# Stopping aspect ratio off the axis of a deep via

## Statement

A round via of depth $L$, diameter $D$ and radius $R=D/2$ is etched in cycles. Each cycle lays a polymer film of thickness $h$ on the floor and then runs an etch step of duration $t_e$. The film is removed at the rate $v_0 f$, where $f$ is the fraction of ions that reach the floor directly. With $q=h/(v_0t_e)<1$ and an ion angular width $\sigma$ per transverse axis, the film at the **centre** of the floor stops clearing at the aspect ratio

$$A_0=\frac{1}{\sigma\sqrt{-8\ln(1-q)}},\qquad A=\frac{L}{D}.$$

The assumption examined here is that the whole floor receives the ion fraction of its centre. When it is dropped, a point at distance $\rho R$ from the axis stops clearing at

$$A_\rho=A_0\left[1-\frac{\rho^2x_0}{2}+O(\rho^4)\right],\qquad x_0=-\ln(1-q).$$

The correction is negative, so the centre is the last part of the floor to stop. The correction grows with $q$, and therefore with the film thickness at fixed $v_0t_e$.

For a film of 50 nm, an etch step of 10 s and an assumed removal rate $v_0$ of 8 nm/s, the first correction halfway between axis and wall lowers the stopping aspect ratio by 12.3 %.

## Premises and conventions

- The via is a straight cylinder with a flat floor. $D$ is its open diameter, and $L$ is held fixed during one etch step.
- An ion's slope $\mathbf s=(s_x,s_y)$ is its sideways displacement per unit depth. The two components are independent Gaussian variables with mean zero and standard deviation $\sigma$. To first order in small angles, $\sigma$ is the angular width in radians.
- The ion flux and the slope distribution are the same at every point of the mouth.
- Ions travel in straight lines, and those that strike the wall remove no film from the floor.
- The film has the same thickness $h$ everywhere on the floor. A fully exposed floor would lose film at the rate $v_0$.

At a given point the etch step can remove a thickness $v_0ft_e$. The film clears within the step if $v_0ft_e\ge h$, that is, if $f\ge q$. The stopping aspect ratio of that point is defined by $f=q$.

## Where the assumption enters

An ion that lands at floor position $\mathbf r$ with slope $\mathbf s$ crossed the mouth at $\mathbf r-L\mathbf s$. It passed through the opening if

$$|\mathbf r-L\mathbf s|<R.$$

The accepted slopes thus fill a disc of radius $R/L$ centred on $\mathbf r/L$. The fraction $f$ is the Gaussian probability contained in this disc.

At the centre of the floor $\mathbf r=0$, and the disc is centred on zero slope. The magnitude $s$ of the slope then has the density $(s/\sigma^2)e^{-s^2/2\sigma^2}$, and the upper limit is $R/L$. With $R=D/2$ and $A=L/D$,

$$f_0=\int_0^{R/L}\frac{s}{\sigma^2}\,e^{-s^2/2\sigma^2}\,ds=1-e^{-x},\qquad x=\frac{1}{8A^2\sigma^2}.$$

Setting $f_0=q$ gives $x=x_0=-\ln(1-q)$, and solving for $A$ gives $A_0$. The assumption enters at the choice $\mathbf r=0$: the result for one point is then used for the whole floor.

## The fraction at any point of the floor

Let $r=\rho R$ with $0\le\rho\le1$, and measure slopes in units of $R/L$. Zero slope lies inside the accepted disc or, for $\rho=1$, on its edge. Seen from zero slope, the edge of the disc lies at a distance $u$ that depends on the direction $\varphi$. The corresponding point of the mouth edge satisfies

$$\rho^2+2\rho u\cos\varphi+u^2=1,$$

where $\varphi$ is the angle between the outward radius through the floor point and the horizontal direction from that point to the mouth edge. The non-negative root is

$$u(\varphi)=\sqrt{1-\rho^2\sin^2\varphi}-\rho\cos\varphi.$$

In these units the slope variance per axis is $1/(2x)$. The radial integral in each direction, from zero to $u$, gives $1-e^{-xu^2}$. Averaging over directions yields

$$1-f_\rho(x)=\frac{1}{2\pi}\int_0^{2\pi}e^{-xu(\varphi)^2}\,d\varphi. \tag{1}$$

For $\rho=0$ one has $u=1$, and (1) returns the central result.

Two monotonic properties follow.

**Depth.** For $\rho<1$, $u$ is positive in every direction. The integrand in (1) therefore falls as $x$ rises, and $f_\rho$ increases with $x$ from 0 towards 1. Since $x\propto A^{-2}$, each such point has one stopping aspect ratio.

**Position.** Moving the floor point outwards shifts the disc of accepted slopes away from zero slope. The disc gains a crescent on its far side and loses the mirror-image crescent on its near side. Each gained slope is larger than its mirror image, so its Gaussian density is lower. Hence $f_\rho$ falls as $\rho$ rises at fixed $A$, and the centre stops last.

## Derivation of the first correction

Squaring $u$ and expanding in $\rho$ gives

$$u^2=1-2\rho\cos\varphi+\rho^2\cos2\varphi+O(\rho^3).$$

The exponential in (1) becomes

$$e^{-xu^2}=e^{-x}\left[1+2x\rho\cos\varphi-x\rho^2\cos2\varphi+2x^2\rho^2\cos^2\varphi+O(\rho^3)\right].$$

Over a full turn, $\cos\varphi$ and $\cos2\varphi$ average to zero, while $\cos^2\varphi$ averages to $1/2$. Replacing $\rho$ by $-\rho$ has the same effect on $u$ as replacing $\varphi$ by $\varphi+\pi$, so the average contains even powers of $\rho$ alone. Therefore

$$f_\rho=1-e^{-x}\left[1+\rho^2x^2+O(\rho^4)\right].$$

The stopping condition $f_\rho=q$ reads $e^{-x}[1+\rho^2x^2+O(\rho^4)]=e^{-x_0}$. Taking logarithms gives

$$x=x_0+\rho^2x^2+O(\rho^4)=x_0+\rho^2x_0^2+O(\rho^4).$$

Because $A\propto x^{-1/2}$,

$$\frac{A_\rho}{A_0}=\sqrt{\frac{x_0}{x}}=\left(1+\rho^2x_0\right)^{-1/2}+O(\rho^4)=1-\frac{\rho^2x_0}{2}+O(\rho^4),$$

which is the stated correction. Its relative size is independent of $\sigma$. For $q\to0$, $x_0\to q$ and the relative correction tends to $-\rho^2q/2$.

## Size for the thick film

The inputs give $q=$ 0.625 and $x_0=$ 0.981. With an assumed angular width $\sigma$ of 0.02, the central formula gives $A_0=$ 17.8. This value and the aspect ratios below belong to the model with these assumed parameters.

The table compares the first correction with the numerical solution of $f_\rho=q$ using the full integral (1).

| Position $\rho$ | $A_\rho$, first correction | $A_\rho$, full integral |
|---|---|---|
| 0 | 17.85 | 17.85 |
| 0.25 | 17.30 | 17.28 |
| 0.5 | 15.66 | 15.33 |
| 0.75 | 12.93 | 10.80 |

At $\rho=$ 0.5 the first correction is a loss of 12.3 %, while the full integral gives a loss of 14.1 %. At all three off-axis positions in the table the full loss is larger than the first correction.

The film thickness sets this size. With $v_0$ and $t_e$ unchanged, a film of 10 nm would have a first correction of 1.67 % at the same position, again as a loss.

## Consequences for the floor

**Cleared radius.** Solving the first-order result for $\rho$ gives, to leading order, the radius inside which the film still clears when $A$ is slightly below $A_0$:

$$\rho_c=\sqrt{\frac{1-A/A_0}{x_0/2}}.$$

At $A/A_0=$ 0.95, this is $\rho_c=$ 0.319. The cleared disc then covers a share $\rho_c^2$ of the floor area, or 10.2 %. An aspect ratio close to $A_0$ thus means an opening around the axis, not a fully cleared floor.

**Step time.** At the aspect ratio $A_0$, the expansion of $f_\rho$ gives $f_\rho=q-(1-q)\rho^2x_0^2+O(\rho^4)$. Clearing the film at $\rho$ therefore requires the time

$$t_\rho=\frac{h}{v_0f_\rho}=t_e\left[1+\frac{1-q}{q}\,\rho^2x_0^2+O(\rho^4)\right].$$

For $\rho=$ 0.5 the first correction lengthens the step from 10 s to 11.4 s. The full integral gives 11.6 s.

**The wall.** At $\rho=1$ the distance is $u=|\cos\varphi|-\cos\varphi$. It vanishes for half of all directions, because the wall blocks them at any depth. Equation (1) becomes

$$f_1=\frac{1}{2}-\frac{1}{\pi}\int_0^{\pi/2}e^{-4x\cos^2\varphi}\,d\varphi<\frac{1}{2}.$$

If $q\ge1/2$, the film at the foot of the wall fails to clear at every aspect ratio $A>0$. The thick film meets this condition. The first-order expression would still assign the wall a stopping aspect ratio of 9.10, so it cannot be carried to $\rho=1$ here. The full integral (1) decides the clearing of the outer floor.

The farther a point lies from the axis, the smaller the aspect ratio at which its ion fraction falls to the threshold $q$, and the curve for the wall lies below the threshold throughout. The curves give $f_\rho$ from the full integral (1) against $A$ at four positions on the floor, with $\sigma=$ 0.02 and $q=$ 0.625 held fixed. Each crossing with the horizontal line marks the stopping aspect ratio $A_\rho$ of that position.

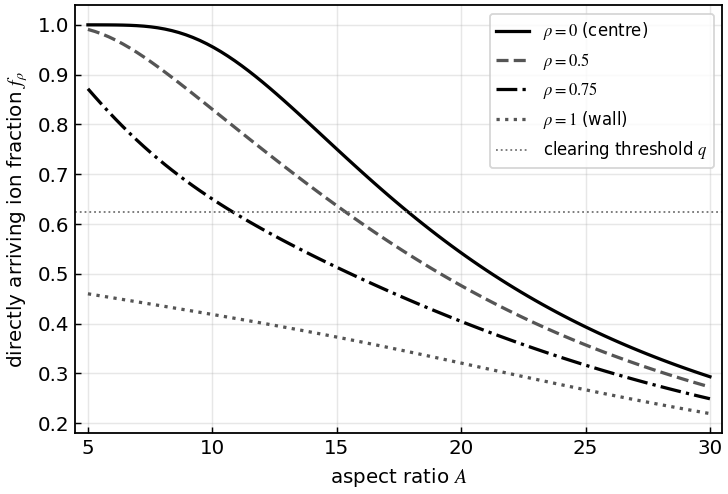

